# Reading an error plot: when is the linear field reduction good enough?

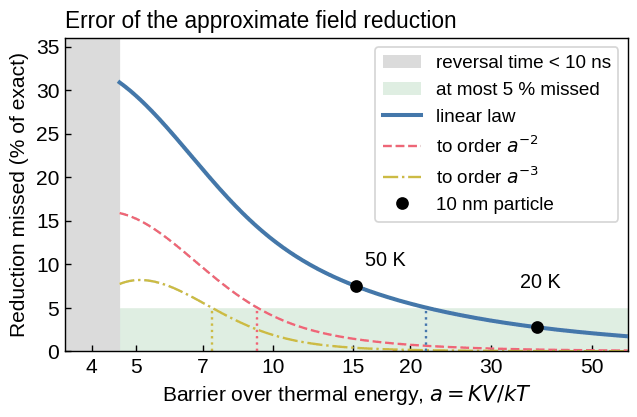

**1. Find out what the percentage is a percentage of.** In a magnetic nanoparticle, the moment fluctuates about its easy axis and lowers the hyperfine field from $B_0$ to $B$. The exact reduction here, $\delta = 1 - B/B_0$, is a Boltzmann average over one well for a classical, rigid moment with uniaxial anisotropy. The linear law replaces it by $1/(2a)$, where $a = KV/kT$, $K$ is the anisotropy constant and $V$ the volume. The vertical axis gives the missing share of $\delta$, not of the field.

Try it on the 50 K point. With $a \approx 15$, the linear law gives a reduction of 3.3 %. Read the point's height as a fraction $m$ and divide by $1-m$: the exact reduction is 3.6 %. The field itself is wrong by only about 0.3 % of $B_0$.

**2. Ask what you will use the formula for.** If you measure $\delta$ and invert the linear law, you obtain

$$a_{\text{lin}} = \frac{1}{2\delta} = a(1-m).$$

The blue curve is therefore also the percentage by which you underestimate the barrier. An error that is negligible in the field passes undiminished into $KV$.

**3. Set a tolerance and read across, then down.** The green band allows 5 %. The blue curve enters it at $a \approx 22$, and the linear law is good enough from there to the right edge. As a check, the next term of the expansion is $1/(2a^2)$, so the relative error should be about $1/a$, which puts the limit at 20. The drawn limit is slightly higher because the later terms add to the miss.

**4. Turn the limit into laboratory units.** For the 10 nm model particle, with $K$ held constant, $a$ varies as $1/T$. The limit is then $50\ \text{K} \times 15/22 \approx 34$ K, between the two black points.

**5. See what each extra term buys.** Compare the dotted lines. On a logarithmic axis, equal distances are equal ratios. The $a^{-2}$ term more than halves the barrier you need; the $a^{-3}$ term lowers it by only about another fifth.

**6. Distrust an error that shrinks on the wrong side.** Follow the yellow curve to its left end, where it bends down. The expansion is not recovering there. As $a$ falls, the truncated sum grows without bound while the exact well average levels off, so the two are heading for an accidental crossing.

The grey band stops the comparison before that. With a reversal time of $0.1\ \text{ns}\times e^{a}$, the moment there flips within 10 ns, and an average over one well no longer describes the observed splitting.

**Range for 5 %:** use $1/(2a)$ above $a \approx 22$. Below that, add $1/(2a^2)$ and continue down to the salmon dotted line.